\section*{Response of the $2S_{1/2}$--$2P_{1/2}$ interval of hydrogen to the NRQED coefficients}

\subsection*{Question}

A particle of spin $1/2$, mass $m$ and charge $-e$ is bound to an infinitely heavy, spinless nucleus of charge $Ze$. Units are $\hbar=c=1$ with $\alpha=e^2/4\pi$, and an energy quoted as a frequency is $E/h$. For $Z\alpha\ll1$ and no magnetic field, take the Hamiltonian of nonrelativistic QED (NRQED) through order $m(Z\alpha)^4$ to be $H=H_0+H_4$, with
\begin{equation}
H_0=\frac{p^2}{2m}+V,\qquad V=-\frac{Z\alpha}{r},
\end{equation}
\begin{equation}
H_4=-\frac{p^4}{8m^3}+c_D\frac{\nabla^2V}{8m^2}+c_S\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2}.
\label{eq:H4}
\end{equation}
Write the Darwin and spin--orbit coefficients as $c_D=1+\eta_D$ and $c_S=1+\eta_S$. By convention every contact interaction proportional to $\nabla^2V$ is counted in $c_D$, whether it originates in the particle, the nucleus or the vacuum. The model contains no coupling to the radiation field, the Dirac form factor of the particle is set to one, and each change is treated to first order. Define
\begin{equation}
\Delta=E(2S_{1/2})-E(2P_{1/2}),\qquad \Phi=E(2P_{3/2})-E(2P_{1/2}).
\end{equation}
The reference case is hydrogen with a point nucleus: $Z=1$, $m=m_e$ and $c_D=c_S=1$.

\textbf{(a)} Derive the levels at order $m(Z\alpha)^4$ for arbitrary $c_D$ and $c_S$, and find $\Delta$ and $\Phi$.

For each of the following changes, predict the sign and size of the effect on $\Delta$, first by reasoning and then by calculation.

\textbf{(b)} Either $c_D$ or $c_S$ is raised by 0.01.

\textbf{(c)} The electron is given Schwinger's anomalous magnetic moment $a=\alpha/2\pi$.

\textbf{(d)} The point nucleus is replaced by a spherical model nucleus with an assumed root-mean-square charge radius $R=1$ fm.

\textbf{(e)} Vacuum polarisation by one electron loop is switched on.

\textbf{(f)} With (c), (d) and (e) all present, $Z$ is raised to 2 at fixed $R$, or the corresponding interval is taken in the shell $n=3$.

\textbf{(g)} With (c), (d) and (e) all present, the bound electron is replaced by a model particle of assumed mass $2\,m_e$ or $200\,m_e$. The values of $a$ and $R$ and the electron loop stay as they are.

\textbf{(h)} Starting from the reference case, $c_D$ is raised by 0.01 and $c_S$ is lowered by three times as much. Decide also which coefficients leave all levels of equal $n$ and $j$ degenerate.

\subsection*{Solution (a): the levels}

The unperturbed energies are $E_n=-m(Z\alpha)^2/2n^2$. The operator $H_4$ commutes with $\mathbf L^2$, $\mathbf J^2$ and $J_z$. Within a shell it is therefore diagonal in the states $|nljm_j\rangle$, and the first-order shifts are its expectation values. With the inverse Bohr radius $\beta=mZ\alpha$, the standard Coulomb averages are
\begin{equation}
\Big\langle\frac1r\Big\rangle=\frac{\beta}{n^2},\qquad
\Big\langle\frac1{r^2}\Big\rangle=\frac{2\beta^2}{n^3(2l+1)},\qquad
|\psi(0)|^2=\frac{\beta^3}{\pi n^3}\,\delta_{l0},
\end{equation}
\begin{equation}
\Big\langle\frac1{r^3}\Big\rangle=\frac{2\beta^3}{n^3\,l(l+1)(2l+1)}\qquad(l>0).
\end{equation}

\emph{Kinetic term.} The Schr\"odinger equation gives $p^2\psi=2m(E_n-V)\psi$, and $\langle p^4\rangle$ is the squared norm of this function. Hence
\begin{equation}
-\frac{\langle p^4\rangle}{8m^3}=-\frac{\langle(E_n-V)^2\rangle}{2m}
=-\frac{m(Z\alpha)^4}{2}\left[\frac1{4n^4}-\frac1{n^4}+\frac{2}{n^3(2l+1)}\right].
\end{equation}

\emph{Darwin term.} Since $\nabla^2V=4\pi Z\alpha\,\delta^3(\mathbf r)$, its expectation value is
\begin{equation}
c_D\frac{\pi Z\alpha}{2m^2}|\psi(0)|^2=\frac{m(Z\alpha)^4}{n^3}\,\frac{c_D}{2}\,\delta_{l0}.
\end{equation}
Comparison of coefficients shows that an added potential $g\,\delta^3(\mathbf r)$ is equivalent to
\begin{equation}
\eta_D=\frac{2m^2g}{\pi Z\alpha}.
\label{eq:contact}
\end{equation}

\emph{Spin--orbit term.} With $\mathbf S=\boldsymbol\sigma/2$ the operator is $c_SZ\alpha\,\mathbf L\cdot\mathbf S/(2m^2r^3)$. It vanishes on $S$ states, and for $l>0$ the eigenvalue of $\mathbf L\cdot\mathbf S$ is $[j(j+1)-l(l+1)-3/4]/2$.

The three terms add to
\begin{equation}
E^{(4)}_{nlj}=\frac{m(Z\alpha)^4}{n^3}\left[\frac{3}{8n}-\frac1{2l+1}+\frac{c_D}{2}\delta_{l0}
+c_S\,\frac{j(j+1)-l(l+1)-\frac34}{2l(l+1)(2l+1)}\right],
\label{eq:level}
\end{equation}
where the last term is omitted for $l=0$. The factor multiplying $c_S$ is
\begin{equation}
\frac{1}{2(l+1)(2l+1)}\quad\text{for }j=l+\tfrac12,\qquad
-\frac{1}{2l(2l+1)}\quad\text{for }j=l-\tfrac12.
\label{eq:so}
\end{equation}
For $c_D=c_S=1$ the bracket in \eqref{eq:level} becomes $3/(8n)-1/(2j+1)$ in both cases and also for $l=0$. This is the term of order $(Z\alpha)^4$ in the Dirac energy, and at given $n$ and $j$ it is independent of $l$.

For $n=2$ the contributions, in units of $\varepsilon=m(Z\alpha)^4/8$, are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
State & Kinetic & Darwin & Spin--orbit & Sum for $c_D=c_S=1$\\
\hline
$2S_{1/2}$ & $-13/16$ & $c_D/2$ & $0$ & $-5/16$\\
$2P_{1/2}$ & $-7/48$ & $0$ & $-c_S/6$ & $-5/16$\\
$2P_{3/2}$ & $-7/48$ & $0$ & $c_S/12$ & $-1/16$\\
\hline
\end{tabular}
\end{center}
Subtracting rows gives the response formulas
\begin{equation}
\Delta=\varepsilon\left(-\frac23+\frac{c_D}{2}+\frac{c_S}{6}\right)
=\varepsilon\left(\frac{\eta_D}{2}+\frac{\eta_S}{6}\right),\qquad
\Phi=\frac{\varepsilon}{4}(1+\eta_S).
\label{eq:resp}
\end{equation}
In the reference case $\varepsilon=43.80$ GHz, $\Phi=10.95$ GHz and $\Delta=0$. The zero is a cancellation: the kinetic term puts $2S_{1/2}$ below $2P_{1/2}$ by $2\varepsilon/3$, and the Darwin and spin--orbit terms make up three quarters and one quarter of this deficit.

\subsection*{Solution (b): one coefficient at a time}

\emph{Reasoning.} The Darwin term is a repulsive contact potential. It acts on the $S$ state, whose density is finite at the nucleus, and leaves the $P$ states alone. A larger $c_D$ thus raises $2S_{1/2}$. The spin--orbit energy has the sign of $\mathbf L\cdot\mathbf S$, which equals $-1$ in $2P_{1/2}$, so a larger $c_S$ lowers that level. Both changes make $\Delta$ positive. Their shares in the cancellation of part (a) make the first effect three times the second.

\emph{Calculation.} For $\eta_D=0.01$ and $\eta_S=0$, Eq.~\eqref{eq:resp} gives
\begin{equation}
\Delta=\frac{\varepsilon\eta_D}{2}=+219\ \mathrm{MHz},
\end{equation}
with $\Phi$ unchanged. For $\eta_S=0.01$ and $\eta_D=0$ it gives
\begin{equation}
\Delta=\frac{\varepsilon\eta_S}{6}=+73.0\ \mathrm{MHz},
\end{equation}
and $\Phi$ grows by $109$ MHz. The fine structure $\Phi$ therefore distinguishes the two causes of a positive $\Delta$.

\subsection*{Solution (c): an anomalous magnetic moment}

\emph{Reasoning.} In its rest frame the moving electron sees a magnetic field, and the coupling of its moment to this field contributes $2(1+a)$ to $c_S$. Thomas precession is kinematic and contributes $-1$ whatever the moment. This predicts $\eta_S=2a$. In the Dirac equation the anomalous moment connects upper and lower components through $\boldsymbol\sigma\cdot\nabla V$, and the lower component is, to leading order, $\boldsymbol\sigma\cdot\mathbf p/2m$ times the upper one. The resulting operator is proportional to
\begin{equation}
[\boldsymbol\sigma\cdot\mathbf p,\boldsymbol\sigma\cdot\nabla V]
=-i\left[\nabla^2V+2\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)\right].
\end{equation}
It contains the Darwin and spin--orbit operators in the same ratio as the reference form of \eqref{eq:H4}, so $c_D$ rises with $c_S$. By part (b), $\Delta$ is positive and of order $a\varepsilon$.

\emph{Calculation.} Match the amplitude for scattering from $\mathbf p$ to $\mathbf p'$, with $\mathbf q=\mathbf p'-\mathbf p$. The terms of $H$ that contain $V$ give its Fourier transform $\tilde V(\mathbf q)$ multiplied by
\begin{equation}
1-c_D\frac{\mathbf q^2}{8m^2}+c_S\frac{i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)}{4m^2}.
\label{eq:amp}
\end{equation}
The relativistic vertex is $\gamma^\mu+ia\sigma^{\mu\nu}q_\nu/2m$, with metric $(+,-,-,-)$. By the Gordon identity its time component between free spinors of energies $E$ and $E'$ is
\begin{equation}
(1+a)\,u'^\dagger u-a\,\frac{E+E'}{2m}\,\bar u'u.
\end{equation}
Normalise to $u^\dagger u=1$. For a two-component spinor $\chi$, the upper component is then $(1-p^2/8m^2)\chi$ and the lower one is $\boldsymbol\sigma\cdot\mathbf p\,\chi/2m$, through second order in the momenta. To this order, as matrices between the two-component spinors,
\begin{equation}
u'^\dagger u=1+K,\qquad \frac{E+E'}{2m}\,\bar u'u=1-K,\qquad
K=-\frac{\mathbf q^2}{8m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)}{4m^2}.
\end{equation}
The vertex is $1+(1+2a)K$, and comparison with \eqref{eq:amp} gives $\eta_D=\eta_S=2a$. Equation~\eqref{eq:resp} yields
\begin{equation}
\Delta_a=\frac43\,a\varepsilon=\frac{\alpha\,m(Z\alpha)^4}{12\pi}=+67.8\ \mathrm{MHz}.
\label{eq:Da}
\end{equation}
The $2S_{1/2}$ level rises by $a\varepsilon=50.9$ MHz and the $2P_{1/2}$ level falls by $a\varepsilon/3=17.0$ MHz. The fine structure grows by $a\varepsilon/2=25.4$ MHz.

\subsection*{Solution (d): a nucleus of finite size}

\emph{Reasoning.} By Gauss's law, spreading the positive charge over a sphere leaves the potential energy unchanged outside and makes it less negative inside. The $S$ state loses binding, while the $P$ density vanishes as $r^2$ at the origin, so $\Delta$ is positive. The potential changes by an amount of order $Z\alpha/R$ in a volume of order $R^3$. The shift is thus of order $Z\alpha R^2\beta^3$, or $(mR)^2\varepsilon$. Here $m_eR=0.00259$, and its square is much smaller than $a$, so the effect should be much smaller than that of part (c).

\emph{Calculation.} Take $\beta R\ll1$, so that the wave function varies little across the nucleus. The charge form factor can then be expanded:
\begin{equation}
\tilde V(\mathbf q)=-\frac{4\pi Z\alpha}{\mathbf q^2}\left(1-\frac{\mathbf q^2R^2}{6}+\dots\right).
\end{equation}
The correction is a constant in momentum space, hence a contact potential with $g=2\pi Z\alpha R^2/3$. The spin--orbit operator already carries two powers of momentum, so the form factor alters it at a higher order and $\eta_S=0$. Equations \eqref{eq:contact} and \eqref{eq:resp} give
\begin{equation}
\eta_D=\frac43m^2R^2,\qquad
\Delta_R=\frac{m^3(Z\alpha)^4R^2}{12}=+0.196\ \mathrm{MHz}
\label{eq:DR}
\end{equation}
for the model nucleus. This is less than a hundredth of $\Delta_a$. Doubling $R$ multiplies it by four, and $\Phi$ does not respond at this order.

\subsection*{Solution (e): vacuum polarisation}

\emph{Reasoning.} The polarised vacuum screens the nucleus, and $Ze$ is the charge seen from far away. Within a distance of order $1/m_e$ the particle penetrates the screening cloud and sees a larger charge. This extra attraction lowers $2S$ more than $2P$, so $\Delta$ is negative. The potential changes by a fraction of order $\alpha$ over the range $1/m_e$. For $m=m_e$ this makes $\eta_D$ of order $\alpha$, so the effect competes with that of part (c).

\emph{Calculation.} The one-loop correction to $V$ is the Uehling potential,
\begin{equation}
V_U=-\frac{Z\alpha}{r}\int_1^\infty dt\,w(t)\,e^{-2m_ert},\qquad
w(t)=\frac{2\alpha}{3\pi}\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}.
\end{equation}
Let $\xi=\beta/2m_e$ be the ratio of its range to the Bohr radius. For $\xi\ll1$ it acts as a contact potential whose strength is its volume integral. Use $\int d^3r\,e^{-\mu r}/r=4\pi/\mu^2$ and substitute $v=\sqrt{1-1/t^2}$:
\begin{equation}
g=-\frac{\pi Z\alpha}{m_e^2}\int_1^\infty\frac{w(t)}{t^2}\,dt
=-\frac{Z\alpha^2}{3m_e^2}\int_0^1v^2(3-v^2)\,dv=-\frac{4Z\alpha^2}{15m_e^2}.
\end{equation}
As in part (d), $\eta_S=0$. Equations \eqref{eq:contact} and \eqref{eq:resp} give
\begin{equation}
\eta_D=-\frac{8\alpha}{15\pi}\frac{m^2}{m_e^2},\qquad
\Delta_U=-\frac{\alpha\,m^3(Z\alpha)^4}{30\pi m_e^2}=-27.1\ \mathrm{MHz}.
\label{eq:DU}
\end{equation}
For $m=m_e$ the ratio $\Delta_U/\Delta_a$ is $-2/5$.

To quantify the condition $\xi\ll1$, average $V_U$ without the contact approximation. With $\rho=\beta r$, the radial probability densities in $\rho$ are $\rho^2(2-\rho)^2e^{-\rho}/8$ for $2S$ and $\rho^4e^{-\rho}/24$ for $2P$. Integration gives
\begin{equation}
\Big\langle\frac{e^{-s\beta r}}{r}\Big\rangle_{2S}-\Big\langle\frac{e^{-s\beta r}}{r}\Big\rangle_{2P}
=\beta\,\frac{(2s^2+1)-1}{4(1+s)^4}=\frac{\beta}{2s^2}\,\frac{1}{(1+1/s)^4}.
\end{equation}
The factor $\beta/2s^2$ is the contact result. Setting $s=t/\xi$ and integrating with the weight $w(t)$ replaces $\Delta_U$ by $f(\xi)\Delta_U$, where
\begin{equation}
f(\xi)=\frac54\int_0^1\frac{v^2(3-v^2)\,dv}{\left(1+\xi\sqrt{1-v^2}\right)^4},\qquad
\frac1{(1+\xi)^4}<f(\xi)<1.
\label{eq:f}
\end{equation}
The bounds hold for $\xi>0$ because $f(0)=1$ and the square root lies between 0 and 1. In hydrogen $\xi=\alpha/2$ and $f=0.9911$, so the contact value is within one per cent of the full first-order average.

\subsection*{Solution (f): nuclear charge and shell}

\emph{Reasoning.} The shifts in (c), (d) and (e) are each proportional to the strength $Z\alpha$ of the potential times an inverse volume $\beta^3/n^3$. The coefficients $\eta_D$ and $\eta_S$ found there contain neither $Z$ nor $n$. A larger charge contracts the orbit and magnifies all three contributions by a common factor, and a higher shell reduces them by a common factor. Neither change can reverse the sign of their sum.

\emph{Calculation.} For hydrogen with the model nucleus the first-order contributions add to
\begin{equation}
\Delta_{\rm sum}=\Delta_a+\Delta_R+\Delta_U=+40.9\ \mathrm{MHz}.
\end{equation}
The term $3/(8n)$ in \eqref{eq:level} cancels within a shell, so for $n\ge2$
\begin{equation}
E(nS_{1/2})-E(nP_{1/2})=\frac{m(Z\alpha)^4}{n^3}\left(\frac{\eta_D}{2}+\frac{\eta_S}{6}\right).
\label{eq:half}
\end{equation}
For $Z=2$ and $n=2$ the interval is $16\Delta_{\rm sum}=+654$ MHz, and $\xi=\alpha$ still meets the contact condition. For $Z=1$ and $n=3$ it is $8\Delta_{\rm sum}/27=+12.1$ MHz.

\subsection*{Solution (g): the mass of the bound particle}

\emph{Reasoning.} Put $m=xm_e$. The density at the nucleus grows as $x^3$. The nuclear radius and the range of the Uehling potential are fixed lengths, so their contact shifts grow as $x^3$. The anomalous-moment operators carry a factor $1/m^2$, so their shift grows as $x$. The negative vacuum-polarisation term outweighs the positive size term, and with increasing mass it overtakes the anomalous-moment term too. The interval should change sign near $x^2=5/2$, where $\Delta_U$ and $\Delta_a$ would cancel.

\emph{Calculation.} Let $\Delta_a$, $\Delta_R$ and $\Delta_U$ keep their hydrogen values. For $\xi=x\alpha/2\ll1$, Eqs.~\eqref{eq:Da}, \eqref{eq:DR} and \eqref{eq:DU} give
\begin{equation}
\Delta(x)=x\,\Delta_a+x^3(\Delta_R+\Delta_U).
\end{equation}
Since $\Delta_R/\Delta_a=\pi m_e^2R^2/\alpha$, this vanishes at
\begin{equation}
x_0=\left(\frac25-\frac{\pi m_e^2R^2}{\alpha}\right)^{-1/2}=1.59.
\end{equation}
At $x=2$ the interval is $-79.8$ MHz, and $2S_{1/2}$ lies below $2P_{1/2}$.

The mass ratio $x$ is varied in the figure, which shows $\Delta(x)$ and its three contributions in the contact approximation, at fixed $Z=1$, $a=\alpha/2\pi$ and $R=1$ fm. The positive anomalous-moment term grows only linearly, so the negative, cubic loop term overtakes it, and the interval falls from $+40.9$ MHz in hydrogen through zero at $x_0=1.59$. The size term stays close to zero on this scale.

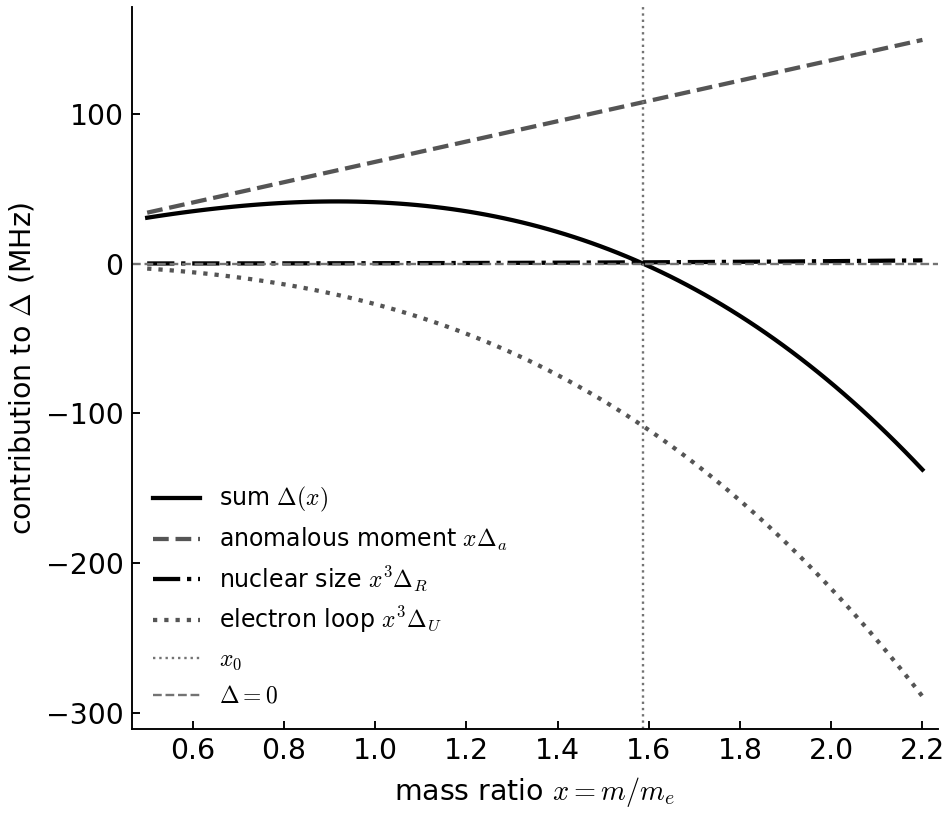

At $x=200$ the size condition still holds, with $\beta R=0.00378$, but $\xi=0.730$ violates the contact condition for the electron loop. The Bohr radius is now comparable with the range of $V_U$. By \eqref{eq:f} the loop contribution keeps its sign and is smaller in magnitude than its contact value, so the interval must be taken as
\begin{equation}
\Delta(x)=x\,\Delta_a+x^3\left[\Delta_R+f(\xi)\,\Delta_U\right].
\end{equation}
The integral gives $f=0.265$, less than a third. The anomalous moment contributes $+0.0561$ meV, the nuclear size $+6.48$ meV and the electron loop $-238$ meV. The interval of this model atom is $-231$ meV. The size term, the smallest of the three for $x=1$, now exceeds the anomalous-moment term.

\subsection*{Solution (h): compensating changes}

\emph{Reasoning.} Raising $c_D$ lifts $2S_{1/2}$. Lowering $c_S$ weakens the spin--orbit attraction in $2P_{1/2}$ and lifts that level too. By part (b), a change of $c_S$ three times as large produces an equal shift, so $\Delta$ should remain zero. Intervals between states with $l>0$ do not contain $c_D$, so they should reveal the change of $c_S$.

\emph{Calculation.} Equation~\eqref{eq:half} vanishes in every shell $n\ge2$ on the line
\begin{equation}
3\eta_D+\eta_S=0.
\end{equation}
For $\eta_D=0.01$ and $\eta_S=-0.03$, both $2S_{1/2}$ and $2P_{1/2}$ rise by $219$ MHz, and $\Delta=0$. The fine structure changes by $\varepsilon\eta_S/4=-328$ MHz.

For $j\ge3/2$ the two partners $l=j\mp\frac12$, both present when $n\ge j+\frac32$, have $l>0$. Their Dirac energies cancel in the difference, and \eqref{eq:so} leaves
\begin{equation}
\begin{aligned}
E_{n,\,j-1/2,\,j}-E_{n,\,j+1/2,\,j}
&=\frac{m(Z\alpha)^4}{n^3}\,\frac{\eta_S}{2j+1}\left(\frac1{2j}+\frac1{2j+2}\right)\\
&=\frac{m(Z\alpha)^4}{n^3}\,\frac{\eta_S}{2j(j+1)}.
\end{aligned}
\label{eq:high}
\end{equation}
With the present coefficients, $E(3P_{3/2})-E(3D_{3/2})=-51.9$ MHz, although the $j=1/2$ pairs remain degenerate.

By \eqref{eq:high}, degeneracy of a pair with $j\ge3/2$ requires $\eta_S=0$. By \eqref{eq:half}, degeneracy of a pair with $j=1/2$ then requires $\eta_D=0$. At order $m(Z\alpha)^4$, all levels of equal $n$ and $j$ are therefore degenerate if and only if $c_D=c_S=1$, whereas $\Delta=0$ alone fixes the single combination $3c_D+c_S=4$.